Appendix A. Zeeman splitting of NQR lines and the zero-splitting cone

A.1 Premises and conventions

A nucleus of half-integer spin I ≥ 3/2, quadrupole moment Q and gyromagnetic ratio γ sits in a static electric field gradient and a static magnetic field B. The derivation of its nuclear quadrupole resonance (NQR) spectrum rests on four premises.

(i) The spin is isolated. Couplings to other spins and relaxation are left out, so the lines are sharp.

(ii) The Zeeman coupling is isotropic: γ is a scalar, and B is the field at the nucleus.

(iii) The field is weak, Iν_L ≪ ν_Q, with the Larmor frequency ν_L and the quadrupole frequency ν_Q defined below. Section A.8 dispenses with this premise.

(iv) Transitions are driven by a weak, linearly polarised radio-frequency field along a unit vector d. By the golden rule the rate between states 1 and 2 is proportional to |⟨2|d·I|1⟩|², which is called the strength of the line.

In a scalar product I stands for the dimensionless spin operator (I_x, I_y, I_z); elsewhere it is the spin quantum number. The states |m⟩ are the eigenstates of I_z, and I₊ = I_x + iI_y, I₋ = I_x − iI_y. We put k = I + 1/2, so that I(I + 1) − m(m + 1) = k² − (m + 1/2)², and choose the phases such that

⟨m+1|I₊|m⟩ = ⟨m|I₋|m+1⟩ = √[k² − (m + 1/2)²].   (A1)

The axes x, y, z are the principal axes of the traceless field-gradient tensor, ordered so that |V_zz| ≥ |V_yy| ≥ |V_xx|. The asymmetry parameter η = (V_xx − V_yy)/V_zz then lies between 0 and 1. The reduced principal values v_i = V_ii/V_zz are

v_x = −(1 − η)/2,   v_y = −(1 + η)/2,   v_z = 1.   (A2)

All energies are divided by Planck's constant h. The Hamiltonian in these units is K = K_Q + K_Z. Its quadrupole part is

K_Q = (ν_Q/3) Σ_i v_i I_i² = (ν_Q/6)[3I_z² − I(I + 1) + η(I_x² − I_y²)],   (A3)

where ν_Q = 3eQV_zz/[2I(2I − 1)h] and e is the elementary charge. The second form follows from (A2) and I_x² + I_y² + I_z² = I(I + 1). The field points along n = (sin θ cos φ, sin θ sin φ, cos θ), and with ν_L = γB/2π the Zeeman part is

K_Z = −ν_L n·I = −ν_L cos θ I_z − (ν_L/2) sin θ [exp(−iφ) I₊ + exp(iφ) I₋].   (A4)

Time reversal changes the sign of the spin operator. It leaves K_Q unchanged and reverses K_Z, so K_Q + K_Z and K_Q − K_Z have the same eigenvalues. Reversing n or the sign of γ therefore leaves the levels in place. Reversing the sign of ν_Q turns K into −(K_Q − K_Z), which inverts the level scheme and preserves the transition frequencies. We may thus take ν_Q > 0, ν_L > 0 and 0 ≤ θ ≤ π/2.

A.2 Zero-field spectrum of an axial gradient

Sections A.2 to A.6 assume η = 0. Then K_Q is diagonal in the states |m⟩, with eigenvalues

ε_m = (ν_Q/6)[3m² − I(I + 1)].   (A5)

The levels form k doublets |+m⟩, |−m⟩ with m = 1/2, 3/2, …, I. Neighbouring doublets are separated by

ε_(m+1) − ε_m = (ν_Q/2)[(m + 1)² − m²] = (m + 1/2)ν_Q.   (A6)

The operator d·I changes m by 0 or ±1, so it connects neighbouring doublets and no others. The zero-field lines lie at ν_Q, 2ν_Q, …, (I − 1/2)ν_Q.

The smallest gap between doublets is ν_Q, and the largest eigenvalue of K_Z is Iν_L. Premise (iii) is therefore the condition for treating K_Z by degenerate perturbation theory.

A.3 First-order splitting of the doublets

To first order, the level shifts are the eigenvalues of the 2 × 2 block of K_Z within each doublet, and the eigenvectors of that block are the zeroth-order states. We write the blocks with the Pauli matrices σ_x, σ_y, σ_z. Since these anticommute and square to the unit matrix, (a·σ)² = |a|² for any real vector a. A block (1/2)a·σ is traceless, so its eigenvalues are ±|a|/2 and the doublet splits by |a|.

For m ≥ 3/2 the two members of a doublet differ in magnetic quantum number by 2m ≥ 3, and I₊ and I₋ do not connect them. The block is diagonal, and

the state |±m⟩ shifts by ∓m ν_L cos θ.   (A7)

The doublet splits by 2m ν_L cos θ. For m = 3/2 this is 3ν_L cos θ.

The members of the doublet m = 1/2 differ by one unit, and (A1) gives ⟨1/2|I₊|−1/2⟩ = k. The transverse field therefore acts in first order. In the basis |1/2⟩, |−1/2⟩ the block of (A4) is

W = −(ν_L/2)(k sin θ cos φ σ_x + k sin θ sin φ σ_y + cos θ σ_z).   (A8)

Its eigenvalues are ∓ν_L f/2, so the pair splits by ν_L f, with

f = √[cos²θ + (I + 1/2)² sin²θ].   (A9)

Because f² = 1 + (k² − 1) sin²θ, the factor f rises monotonically from 1 at θ = 0 to k at θ = π/2.

To find the states, define an angle β by

cos β = (cos θ)/f,   sin β = (k sin θ)/f.   (A10)

Then W is −ν_L f/2 times the Pauli matrix along the direction with polar angle β and azimuth φ. Its eigenvectors are the two spinors for that direction:

|p⟩ = cos(β/2) |1/2⟩ + exp(iφ) sin(β/2) |−1/2⟩,   shift −ν_L f/2,

|q⟩ = −exp(−iφ) sin(β/2) |1/2⟩ + cos(β/2) |−1/2⟩,   shift +ν_L f/2.   (A11)

A.4 Frequencies and strengths of the components

The strengths below are evaluated with the zeroth-order states. They refer to θ < π/2, where (A7) lifts the degeneracy of the doublets m ≥ 3/2 and so fixes their states.

For a line between doublets m and m + 1 with m ≥ 3/2, both doublets consist of pure states of I_z. The allowed transitions are m → m + 1 and −m → −(m + 1). By (A6) and (A7) they lie at

ν = (m + 1/2)ν_Q ∓ ν_L cos θ.   (A12)

Each such line becomes a pair with separation 2ν_L cos θ. The two members have equal strength, because (A1) gives the same matrix element for both.

The lowest line joins the doublets 1/2 and 3/2. For θ > 0 each of |p⟩ and |q⟩ contains both |1/2⟩ and |−1/2⟩, so each can be driven to both |3/2⟩ and |−3/2⟩. The transverse part of d·I is [(d_x − id_y)I₊ + (d_x + id_y)I₋]/2, and (A1) gives

|⟨3/2|d·I|1/2⟩|² = |⟨−3/2|d·I|−1/2⟩|² = (k² − 1)(d_x² + d_y²)/4.

Call this quantity S₀. The strength of a transition to |±3/2⟩ is S₀ times the probability of |±1/2⟩ in the initial state, read from (A11). Its frequency is ν_Q plus the final shift (A7) minus the initial shift (A11). The four components are

p → +3/2:   ν_Q − (ν_L/2)(3 cos θ − f),   strength S₀ cos²(β/2),

q → −3/2:   ν_Q + (ν_L/2)(3 cos θ − f),   strength S₀ cos²(β/2),

q → +3/2:   ν_Q − (ν_L/2)(3 cos θ + f),   strength S₀ sin²(β/2),

p → −3/2:   ν_Q + (ν_L/2)(3 cos θ + f),   strength S₀ sin²(β/2).   (A13)

The first two form the inner pair and the last two the outer pair. Both pairs are centred on ν_Q. The quartet occurs for every half-integer I ≥ 3/2, and the spin enters its offsets through f. By (A10), the strengths of one inner and one outer component, in units of S₀, are

w_in = [1 + (cos θ)/f]/2,   w_out = [1 − (cos θ)/f]/2.   (A14)

The four strengths add up to 2S₀ at every angle, and the inner pair is the stronger. At θ = 0 we have f = 1 and w_out = 0, which leaves two lines at ν_Q ± ν_L, as in (A12).

A.5 The cone for an axial gradient

The signed separation of the inner pair is

Δ = ν_L(3 cos θ − f).   (A15)

It is the splitting of the doublet 3/2 minus that of the doublet 1/2. As θ goes from 0 to π/2, cos θ falls and f rises, so Δ falls monotonically from 2ν_L to −kν_L and passes through zero at a single angle θ₀. There f = 3 cos θ₀. Both sides are positive, and squaring gives k² sin²θ₀ = 8 cos²θ₀. Hence

tan θ₀ = 2√2/(I + 1/2),   sin²θ₀ = 8/[8 + (I + 1/2)²].   (A16)

The azimuth does not appear. The field directions for which the inner pair merges form a circular cone of half-angle θ₀ about z, the zero-splitting cone. Its angle is independent of ν_Q and ν_L at this order and decreases with increasing spin. For I = 3/2, sin²θ₀ = 2/3. For I = 9/2, sin²θ₀ = 8/33.

On the cone both doublets are split, by the same amount 3ν_L cos θ₀. Since (cos θ₀)/f = 1/3, (A14) gives w_in = 2/3 and w_out = 1/3. The quartet becomes a triplet at

ν_Q − 3ν_L cos θ₀,   ν_Q,   ν_Q + 3ν_L cos θ₀,   (A17)

with strengths in the ratio 1 : 4 : 1 for every half-integer I ≥ 3/2.

The rate at which the central line splits when the field leaves the cone follows from df/dθ = (k² − 1) sin θ cos θ/f. Inserting f = 3 cos θ₀ and then (A16), we obtain

dΔ/dθ at θ₀ = −ν_L sin θ₀ [3 + (k² − 1)/3] = −(ν_L/3) √[8(k² + 8)].   (A18)

The cone also locates the symmetry axis of the gradient. Three distinct field directions n₁, n₂, n₃ on the same half of the cone have equal z components. Their differences are perpendicular to z, so the axis is parallel to (n₁ − n₂) × (n₁ − n₃).

A.6 Second order in the field

The second-order block of a doublet m is a sum over the states |j⟩ outside it of K_Z|j⟩⟨j|K_Z/(ε_m − ε_j). The term of (A4) in I_z does not lead out of a doublet, so each of the two factors K_Z changes the magnetic quantum number by ±1. The total change is 0 or ±2. It cannot equal the odd number 2m, and the block has no off-diagonal element. By (A1) and (A5) its two diagonal elements are equal. The second order thus shifts each doublet as a whole.

From (A1) and (A4), the squared element of K_Z between |m⟩ and |m+1⟩ is (ν_L²/4) sin²θ [k² − (m + 1/2)²]. Put C = ν_L² sin²θ/(4ν_Q). The doublet 1/2 couples to the doublet 3/2, which lies ν_Q above it, and shifts by

δ_(1/2) = −C(k² − 1).   (A19)

A doublet m ≥ 3/2 has a neighbour (m − 1/2)ν_Q below it and one (m + 1/2)ν_Q above it, so

δ_m = C[k² − (m − 1/2)²]/(m − 1/2) − C[k² − (m + 1/2)²]/(m + 1/2)

= C[1 + k²/(m² − 1/4)].   (A20)

For m = I the upper neighbour is absent and its term vanishes, so the formula holds there too. With δ_(3/2) = C(1 + k²/2), all four components of (A13) move by the same amount

δ = δ_(3/2) − δ_(1/2) = 3k²ν_L² sin²θ/(8ν_Q).   (A21)

A common shift leaves Δ unchanged. The cone (A16) therefore holds through second order, and any separation of the inner pair that remains on it is at most of order ν_L³/ν_Q². On the cone k² sin²θ₀ = 8 cos²θ₀, and the merged line lies at ν_Q + 3ν_L² cos²θ₀/ν_Q.

A.7 Spin 3/2 in an asymmetric gradient

Now let I = 3/2 and 0 ≤ η ≤ 1. In (A3), I_x² − I_y² = (I₊² + I₋²)/2 changes m by two units, and (A1) gives ⟨3/2|I₊²|−1/2⟩ = 2√3. The operator K_Q separates into two identical blocks, one in the basis |3/2⟩, |−1/2⟩ and one in the basis |−3/2⟩, |1/2⟩. Each equals

(ν_Q/2)[σ_z + (η/√3) σ_x].

The eigenvalues are ±ρν_Q/2, with

ρ = √(1 + η²/3).   (A22)

There are two doublets and one zero-field line, at ρν_Q. Define χ by cos 2χ = 1/ρ and sin 2χ = η/(√3 ρ), and write c = cos χ, s = sin χ. The upper doublet U and the lower doublet L consist of

|U±⟩ = c |±3/2⟩ + s |∓1/2⟩,   |L±⟩ = c |±1/2⟩ − s |∓3/2⟩.   (A23)

Within either doublet I_z is diagonal, because the two members share no value of m. The operators I₊ and I₋ have no diagonal elements, because the values of m within one member differ by two. The ladder elements (A1) are √3, 2 and √3, and they give

⟨U+|I_z|U+⟩ = (3c² − s²)/2 = 1/ρ + 1/2,

⟨U+|I₊|U−⟩ = 2√3 cs = η/ρ,

⟨U+|I₋|U−⟩ = 2s² = 1 − 1/ρ,

⟨L+|I_z|L+⟩ = (c² − 3s²)/2 = 1/ρ − 1/2,

⟨L+|I₊|L−⟩ = 2c² = 1 + 1/ρ,

⟨L+|I₋|L−⟩ = −2√3 cs = −η/ρ.   (A24)

The elements of I_z in |U−⟩ and |L−⟩ have the opposite signs. Within each doublet, therefore, I_i acts as g_i σ_i/2. Here g_z is twice the listed element of I_z, g_x is the sum of the listed elements of I₊ and I₋, and g_y is their difference. In terms of (A2),

upper doublet:   g_x = 1 + 2v_x/ρ,   g_y = −(1 + 2v_y/ρ),   g_z = 1 + 2v_z/ρ,

lower doublet:   g_x = 1 − 2v_x/ρ,   g_y = 1 − 2v_y/ρ,   g_z = −(1 − 2v_z/ρ).   (A25)

The Zeeman block is −(ν_L/2) Σ_i g_i n_i σ_i. By the rule of Section A.3 the doublets split by ν_L f_U and ν_L f_L, where

f_U² = Σ_i n_i² (1 + 2v_i/ρ)²,   f_L² = Σ_i n_i² (1 − 2v_i/ρ)².   (A26)

The four transition frequencies are

ρν_Q ± (ν_L/2)(f_U − f_L)   and   ρν_Q ± (ν_L/2)(f_U + f_L).   (A27)

For η = 0, (A26) gives f_U = 3 cos θ and f_L² = cos²θ + 4 sin²θ, and (A27) reduces to the frequencies (A13) with k = 2.

The inner pair merges when f_U = f_L. In the difference of the two sums (A26) the terms even in v_i cancel:

f_U² − f_L² = (8/ρ) v_n,   (A28)

where

v_n = Σ_i v_i n_i² = [2 − (3 − η cos 2φ) sin²θ]/2.   (A29)

The last form follows from (A2), cos²θ = 1 − sin²θ and cos²φ − sin²φ = cos 2φ. The quantity v_n V_zz is the diagonal component of the gradient tensor along the magnetic field. The inner pair merges where this component vanishes, that is, on the cone

sin²θ₀ = 2/(3 − η cos 2φ).   (A30)

The denominator is at least 2, so every azimuth has a solution. In Cartesian form (A30) reads 2n_z² = (1 − η)n_x² + (1 + η)n_y². For 0 < η < 1 this is an elliptic cone about z, widest in the xz plane and narrowest in the yz plane. At η = 0 it is the circular cone (A16) for I = 3/2, and at η = 1 it becomes the two planes n_z = ±n_y.

Let X = 2/(3 − η) and Y = 2/(3 + η) be the values of sin²θ₀ at φ = 0 and φ = π/2. Then

η = 3(X − Y)/(X + Y).   (A31)

For 0 < η < 1 the symmetry planes of the cone give the principal axes, and its two openings give η. The zero-field frequency ρν_Q then gives ν_Q.

A.8 The spin-3/2 cone at arbitrary field

For I = 3/2 the condition (A30) can be derived without premise (iii). Let λ₁ ≤ λ₂ ≤ λ₃ ≤ λ₄ be the eigenvalues of K. The inner pair has the frequencies λ₃ − λ₁ and λ₄ − λ₂, which coincide when λ₁ + λ₄ = λ₂ + λ₃. Since Tr K = 0, both sums must then vanish, and the spectrum is symmetric about zero. Conversely, a symmetric spectrum makes the two frequencies equal.

By Newton's identities, the characteristic polynomial of a traceless 4 × 4 matrix is

λ⁴ − (1/2)(Tr K²) λ² − (1/3)(Tr K³) λ + det K.

Its roots are symmetric about zero when the polynomial is even. The merging of the inner pair is therefore equivalent to Tr K³ = 0.

The cyclic property of the trace gives

Tr K³ = Tr K_Q³ + 3 Tr(K_Q² K_Z) + 3 Tr(K_Q K_Z²) + Tr K_Z³.

The first and last terms vanish, because K_Q and K_Z each have a spectrum symmetric about zero. The second vanishes because K_Q² is (ρν_Q/2)² times the unit matrix and K_Z is traceless.

The third term contains the traces Tr(I_i² I_j I_l). Those with j ≠ l vanish, since a rotation by π about axis j reverses I_l and preserves I_j and I_i². The remaining ones follow from rotational invariance and sums over m:

Tr I_i⁴ = Σ_m m⁴ = 41/4,

Tr(I_i² I_j²) = (1/2) Σ_m m²(15/4 − m²) = 17/4   for i ≠ j.

Because Σ_i v_i = 0, a part 17/4 common to all i and j drops out of the double sum. The excess 41/4 − 17/4 = 6 of the terms i = j remains, so that Tr(K_Q K_Z²) = (ν_Q/3) ν_L² · 6v_n and

Tr K³ = 6 ν_Q ν_L² v_n.   (A32)

At any nonzero field this vanishes where v_n = 0. For spin 3/2 the two frequencies thus coincide on the cone (A30) at every field strength.

A.9 Numerical illustration: a model of ¹¹⁵In in indium metal

The model is a single crystal in which all nuclei see the same gradient, with the same axes, and the same field. Its parameters are assumed: spin I = 4.5, an axial gradient (η = 0), ν_Q = 2 MHz and γ/2π = 9 MHz/T. The numbers that follow are results of this model and are not measured properties of the metal.

The coupling constant is eQV_zz/h = 2I(2I − 1)ν_Q/3 = 48 MHz. By (A6) the zero-field lines lie at 2, 4, 6 and 8 MHz. A field B = 2 mT gives ν_L = 18.0 kHz and Iν_L/ν_Q = 0.0405, in keeping with premise (iii).

With k = 5, (A16) gives tan θ₀ = 2√2/5, or θ₀ = 29.50°. Equations (A9), (A14) and (A15) give the following values for the lowest line. The outer separation is ν_L(3 cos θ + f).

θ = 0°:   f = 1,   Δ = 36.0 kHz,   outer separation 72.0 kHz,   w_in = 1

θ = 15°:   f = 1.615,   Δ = 23.1 kHz,   outer separation 81.2 kHz,   w_in = 0.799

θ = θ₀:   f = 2.611,   Δ = 0,   outer separation 94.0 kHz,   w_in = 2/3

θ = 45°:   f = 3.606,   Δ = -26.7 kHz,   outer separation 103.1 kHz,   w_in = 0.598

θ = 75°:   f = 4.837,   Δ = -73.1 kHz,   outer separation 101.0 kHz,   w_in = 0.527

With the field on the cone, each of the three higher lines is a pair with separation 2ν_L cos θ₀ = 31.3 kHz. The lowest line is the 1 : 4 : 1 triplet (A17), with its side lines 47.001 kHz from the centre, and (A21) moves the whole triplet up by 0.368 kHz. Through second order its offsets from ν_Q are -46.633, 0.368 and 47.369 kHz.

Numerical diagonalisation of the full 10 × 10 matrix K at θ₀ gives -46.629, 0.368 and 47.366 kHz, where the middle value is the mean of the inner pair. The two inner components remain 0.81 Hz apart. Halving the field divides this remainder by 8.0, in agreement with the third-order dependence allowed by Section A.6. By (A18), turning the field away from the cone separates the inner pair by 1.70 kHz per degree.

The inner and outer pairs of the lowest line are compared in the figure, which shows their first-order offsets (A13) from ν_Q against θ for I = 4.5 and B = 2 mT. The inner components cross once, at θ₀ = 29.50°, where the outer ones lie at ±47.0 kHz and the quartet becomes the triplet (A17). As θ approaches π/2, the splitting of the doublet 3/2 closes and the two pairs converge on ±kν_L/2 = ±45.0 kHz.

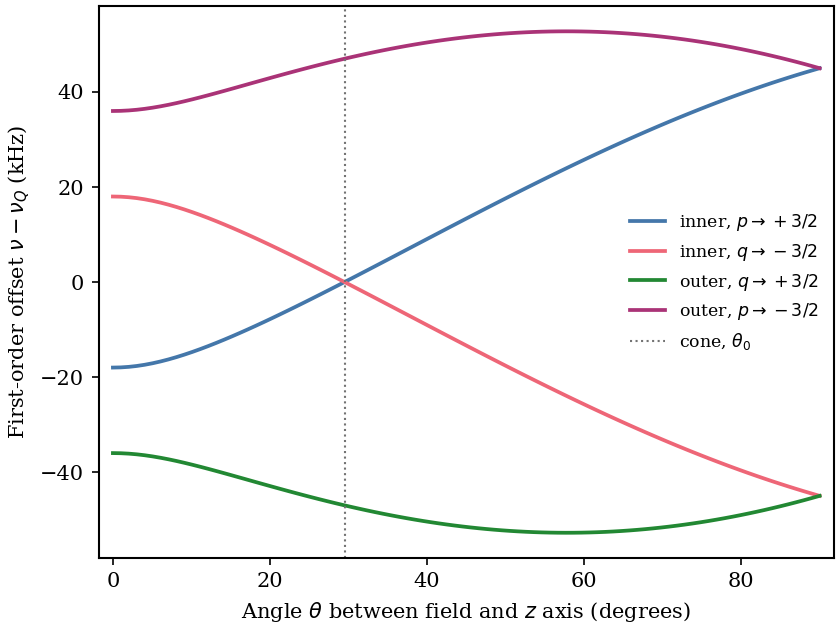

